An electroabsorption modulator is judged by how much loss it leaves in the transparent state for each decibel of contrast. An absorption map over field and photon energy doesn't plot this ratio, but two readings at the same height give it. With $\alpha_1$ and $\alpha_2$ the absorption at the low and high drive fields,

$$\rho=\frac{\text{residual loss}}{\text{contrast}}=\frac{\alpha_1}{\alpha_2-\alpha_1}.$$

The device length cancels. It returns only when you ask for a given contrast $C$ in dB: $L=C/[4.343(\alpha_2-\alpha_1)]$, assuming full overlap of the light with the field region.

The maps below are for a direct gap $E_g=1.304$ eV in a uniform field $F$, from a Franz–Keldysh model with parabolic bands, heavy and light holes, and no excitons. Take a drive from 100 to 200 kV/cm.

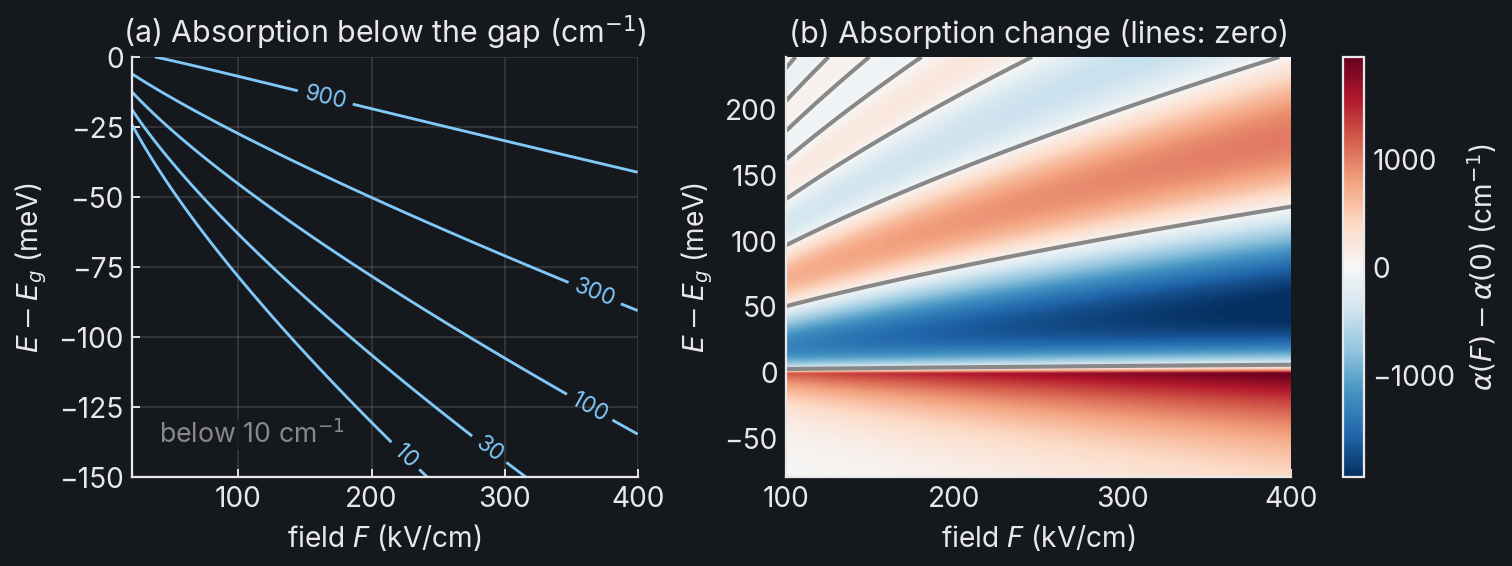

**1. Find a horizontal pair.** In panel (a), follow the 100 cm⁻¹ contour to 200 kV/cm, then go left at constant energy to 100 kV/cm. You arrive, within reading accuracy, on the 10 cm⁻¹ contour. The height of that horizontal line is your operating detuning.

**2. Convert.** Here $\rho=10/90\approx0.11$. A contrast of 10 dB costs 1.1 dB of residual loss and needs $L\approx0.26$ mm.

**3. Check the weaker reading.** Around 10 cm⁻¹ and below, the Urbach and exciton tails of a real crystal, left out here, take over. Suppose they add a field-independent 10 cm⁻¹: the contrast and length stay the same, but the residual loss doubles to 2.2 dB. The low-field contour therefore limits how far the estimate can be trusted.

**4. Trade length against loss.** Repeat from the point where the 300 cm⁻¹ contour crosses 200 kV/cm. At 100 kV/cm you now land between two contours. They are spaced roughly evenly in $\log\alpha$, so interpolate logarithmically: about 70 cm⁻¹. Then $\rho\approx0.3$, and 10 dB of contrast takes only 0.10 mm but costs about 3 dB.

**5. Use panel (b) with care.** Its colour gives the change from zero field, not the change over your drive. Just below $E-E_g=0$ the red is strongest, yet between 100 and 200 kV/cm it deepens only modestly. Exactly at the gap the model gives $\alpha\propto F^{1/3}$, so doubling the field raises the absorption by a factor of 1.26. Hence $\rho=1/0.26\approx3.8$: some 38 dB lost for 10 dB of contrast.

Deep in the tail, by contrast, the absorption contains $\exp(-\text{const}\cdot\Delta^{3/2}/F)$, with $\Delta=E_g-E$. The same doubling of the field then buys a larger ratio the further down you work. For a biased modulator, choose the energy by the number of contours crossed along a horizontal line, and let the difference between their labels set the length.

Cost: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
